SOLUTION KEY: ELECTRON-INDUCED DISPLACEMENT IN MgO

Question. A beam of fast electrons crosses an MgO layer. Derive the cross section for knocking an atom off its site, starting from the McKinley–Feshbach scattering formula. Find its behaviour at threshold and at high energy, and evaluate it for Mg and O.

PREMISES AND CONVENTIONS

(P1) The electron has mass m, kinetic energy E, momentum p and speed v = βc, with γ = 1/√(1 − β²). The scattering angle is θ. SI units are used, and the classical electron radius is re = e²/(4πε₀mc²). The fine-structure constant is α.

(P2) The struck atom is free and at rest before the collision. Its nucleus is a point charge Ze of mass M, and screening by the atomic electrons is left out. The kinematics is taken to leading order in 1/M: the recoil energy T is small compared with E, so the electron keeps the magnitude of its momentum.

(P3) The Mott cross section for an unpolarised electron beam is expanded in powers of αZ at fixed β and kept through relative order αZ (second Born order). This is the McKinley–Feshbach formula:

dσ/dΩ = (Z re/2)² · (1 − β²)/β⁴ · 1/sin⁴(θ/2) · [1 − β² sin²(θ/2) + παZβ sin(θ/2)(1 − sin(θ/2))].

(P4) An atom is displaced if T ≥ Td and stays if T < Td. The displacement energy Td does not depend on the recoil direction. Secondary displacements caused by the recoiling atom are not counted.

STEP 1. RECOIL ENERGY (3 points)

Since the electron momentum keeps its magnitude p and turns through θ, the momentum transfer q obeys

q² = (p − p cos θ)² + (p sin θ)² = 2p²(1 − cos θ) = 4p² sin²(θ/2).

The nucleus takes up q. It moves slowly compared with c, so

T = q²/(2M) = Tm sin²(θ/2), with Tm = 2p²/M.

The largest recoil energy Tm belongs to backscattering, θ = π. The relativistic relation p²c² = E(E + 2mc²) gives

Tm = 2E(E + 2mc²)/(Mc²).

Hence Tm/E = 2(E + 2mc²)/(Mc²), and premise (P2) requires E + 2mc² to be small compared with Mc²/2.

STEP 2. FROM ANGLE TO RECOIL ENERGY (3 points)

Let s = sin²(θ/2) = T/Tm. Then ds = sin(θ/2) cos(θ/2) dθ = ½ sin θ dθ. The formula in (P3) does not depend on azimuth, so the solid angle element is

dΩ = 2π sin θ dθ = 4π ds.

The factor 4π multiplies (Z re/2)² to give πZ²re². Therefore

dσ = πZ²re² · (1 − β²)/β⁴ · [1 − β²s + παZβ(√s − s)] ds/s².

With ds = dT/Tm, the same result as a recoil spectrum is

dσ/dT = πZ²re² · (1 − β²)/β⁴ · (Tm/T²) · [1 − β² T/Tm + παZβ(√(T/Tm) − T/Tm)].

STEP 3. INTEGRATION ABOVE Td (4 points)

By (P4) the displacement cross section is the integral of dσ/dT from Td to Tm. Put x = Tm/Td. For x ≤ 1 the cross section is zero. For x > 1 the variable s runs from 1/x to 1, and three integrals are needed:

∫ s⁻² ds = x − 1
∫ s⁻¹ ds = ln x
∫ s^(−3/2) ds = 2(√x − 1)

The first multiplies 1. The second multiplies −β² and −παZβ. The third multiplies +παZβ. Collecting the terms,

σ = πZ²re² · (1 − β²)/β⁴ · { (x − 1) − β² ln x + παZβ [2(√x − 1) − ln x] }.   (A)

The constant is πre² = 0.2495 barn, where 1 barn = 10⁻²⁸ m².

Sign of the second-Born term: with z = √x the square bracket in (A) equals 2(z − 1 − ln z). This is positive for z > 1 because ln z < z − 1 there. The term therefore raises the displacement cross section for electrons.

STEP 4. THRESHOLD ENERGY (2 points)

The threshold Eth follows from Tm = Td, that is, from

Eth² + 2mc² Eth − Mc²Td/2 = 0.

Define the dimensionless number κ = M Td/(2m²c²). The positive root is

Eth = mc² [√(1 + κ) − 1].   (B)

It is useful to write u = p/(mc) = βγ. Then Tm = 2m²c²u²/M, so x = u²/κ, and the threshold lies at u² = κ. Moreover γ² = 1 + u² and β² = u²/(1 + u²), which turns the prefactor of (A) into

(1 − β²)/β⁴ = (1 + u²)/u⁴.

STEP 5. BEHAVIOUR JUST ABOVE THRESHOLD (3 points)

Let x = 1 + δ with δ small and positive. Then

ln x = δ − δ²/2 + …
2(√x − 1) = δ − δ²/4 + …

The square bracket in (A) is therefore δ²/4 + …, so the second-Born term drops out at first order. The remaining terms give

{ … } = (1 − β²)δ + terms of order δ².

At threshold 1 − β² = 1/(1 + κ) and (1 − β²)/β⁴ = (1 + κ)/κ². Their product is 1/κ², and

σ ≈ πZ²re² (x − 1)/κ².

To express this through the beam energy, differentiate x = 2E(E + 2mc²)/(Mc²Td):

dx/dE = 4(E + mc²)/(Mc²Td).

At threshold E + mc² = mc²√(1 + κ), while Mc²Td = 2κ(mc²)². Hence dx/dE = 2√(1 + κ)/(κmc²), and to first order in E − Eth

σ ≈ 2πZ²re² · √(1 + κ)/κ³ · (E − Eth)/(mc²).   (C)

The cross section vanishes linearly at threshold.

STEP 6. HIGH-ENERGY LIMIT (3 points)

Let u grow in formula (A), with the leading-order kinematics of (P2) retained. The term x in the braces contributes

(1 + u²)/u⁴ · u²/κ = (1 + u²)/(κu²) → 1/κ.

The prefactor falls as 1/u². The constants and logarithms in the braces therefore contribute terms of order 1/u² and (ln u)/u², which vanish. The term with √x = u/√κ contributes 2παZβ/(√κ u) to leading order, which vanishes too. Thus

σ → σ∞ = πZ²re²/κ = 2πZ²re² m²c²/(M Td).   (D)

The slowest of the vanishing terms is the one with √x. Dividing it by 1/κ gives

σ/σ∞ = 1 + 2παZ√κ/u + terms of order (ln u)/u².

The correction of order 1/u is positive, so the limit is approached from above. By the condition found in Step 1, result (D) applies to energies that are large compared with mc² but small compared with Mc².

STEP 7. NUMERICAL ILLUSTRATION: Mg AND O IN MgO (4 points)

Data. The beam energy is E = 1.0 MeV. The atomic masses are 24.305 amu for Mg (Z = 12) and 15.999 amu for O (Z = 8). The displacement energy is an assumed model parameter, Td = 50 eV on both sublattices. The cross sections below are those of this model.

Electron kinematics. With mc² = 511 keV,

γ = 1 + E/(mc²) = 2.96,  β = 0.9411.

The ratio Tm/E is 1.79 × 10⁻⁴ for Mg and 2.71 × 10⁻⁴ for O, so the recoil energy is small compared with E, as (P2) requires.

Oxygen:
κ = 1.43
Eth = 285 keV, from (B)
Tm = 271 eV, so x = 5.43
x − 1 = 4.43
β² ln x = 1.50
second-Born term = 0.167
braces in (A) = 3.10
σ(O) = 7.21 barn
σ∞(O) = 11.2 barn, from (D)

Magnesium:
κ = 2.17
Eth = 398 keV, from (B)
Tm = 179 eV, so x = 3.57
x − 1 = 2.57
β² ln x = 1.13
second-Born term = 0.131
braces in (A) = 1.58
σ(Mg) = 8.26 barn
σ∞(Mg) = 16.6 barn, from (D)

Reading the result. The second-Born term supplies 5.4 percent of σ for O and 8.3 percent for Mg.

The lighter O atom has the lower threshold because κ is proportional to M at equal Td. For beam energies between 285 keV and 398 keV, the model displaces O and leaves Mg in place.

At 1.0 MeV the order of the cross sections is reversed. The braces in (A) are larger for O by a factor 1.96, but the factor Z² is larger for Mg by 144/64 = 9/4. The second factor wins, and σ(Mg)/σ(O) = 1.15.

Both cross sections are continuous in E. Since σ(O) is the larger at the Mg threshold and σ(Mg) is the larger at 1.0 MeV, they must be equal at an energy in between. Solving σ(Mg) = σ(O) with (A) gives E = 778 keV.

The O curve leaves zero first, but the Mg curve starts later, climbs more steeply and overtakes it at the marked energy. Plotted is the displacement cross section (A) against beam energy, set to zero below each threshold, with Td = 50 eV on both sublattices.

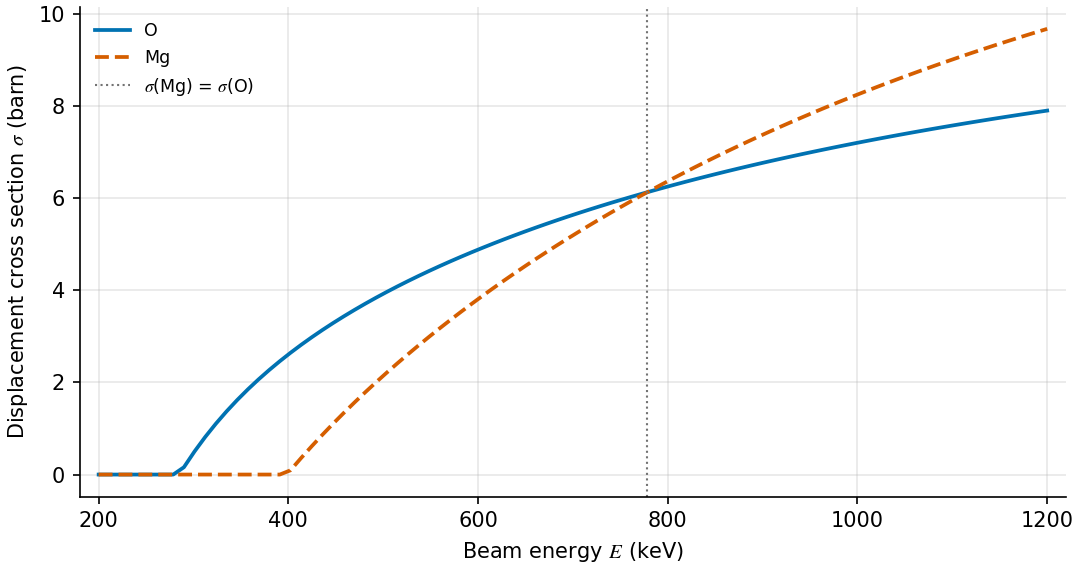

Final answer: at 1.0 MeV and the assumed Td, σ(Mg) = 8.26 barn and σ(O) = 7.21 barn.